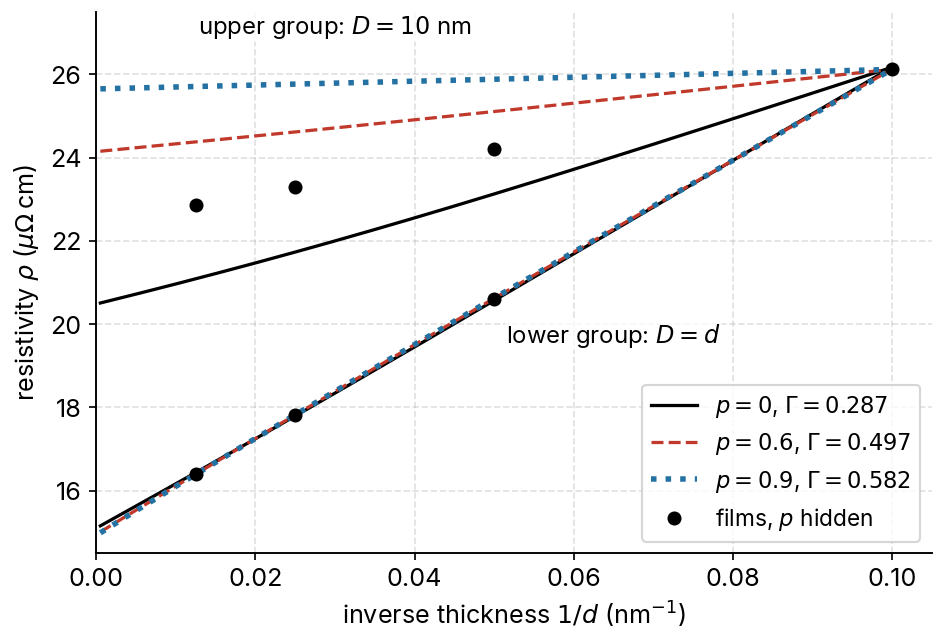

The dots are model films, computed for free-electron-like carriers. What fraction $p$ of carriers do their surfaces reflect like a mirror?

**Derivation.** Let $\lambda$ be the bulk mean free path and $d\gg\lambda$ the film thickness. The other fraction, $1-p$, leaves a surface with its drift erased. For a carrier leaving at angle $\vartheta$ to the normal, the missing drift fades with depth $z$ as $e^{-z/(\lambda\cos\vartheta)}$, which adds up to $\lambda\cos\vartheta$ over the depth.

A direction with component $u_x$ along the current contributes in proportion to $u_x^2$. Averaged over the sphere, $u_x^2$ gives $\frac13$; $u_x^2\cos\vartheta$, counting only departing directions, gives $\frac1{16}$. Two surfaces therefore remove the fraction

$$2(1-p)\,\frac{\lambda}{d}\,\frac{1/16}{1/3}=\frac{3(1-p)\lambda}{8d}$$

of the conductivity. Grain boundaries of strength $\Gamma$, spaced $D$ apart, add a similar term. For weak scattering, with bulk resistivity $\rho_0$ and $A=\rho_0\lambda$,

$$\rho\approx\rho_0+A\left[\frac{3(1-p)}{8d}+\frac{3\Gamma}{2D}\right].$$

If $D=d$, both terms tilt the line, so stronger boundaries can restore the tilt that smoother surfaces take away: the lower curves nearly merge. If $D$ is fixed, only the surfaces tilt it:

$$\text{slope}\approx\tfrac38A(1-p).\qquad\blacksquare$$

**Test.** Here $A=131.6\ \mu\Omega\,\mathrm{cm\,nm}$, so $\frac38A=49.4$. For $p=0.6$ the upper dashed curve should climb by $0.4\times49.4\times0.1\approx2.0\ \mu\Omega\,\mathrm{cm}$ across the range from 0 to 0.10. Check it against the axis.

Now take the three dots standing clear of every curve. From the first to the third, $1/d$ grows by $0.0375\ \mathrm{nm^{-1}}$ and $\rho$ by about $1.3\ \mu\Omega\,\mathrm{cm}$:

$$1-p\approx\frac{1.3/0.0375}{49.4}\approx0.70.$$

So $p\approx0.3$, the value used to compute the films. The thinnest film is left out because $d\gg\lambda$ fails there; the upper solid curve shows the effect by steepening to the right.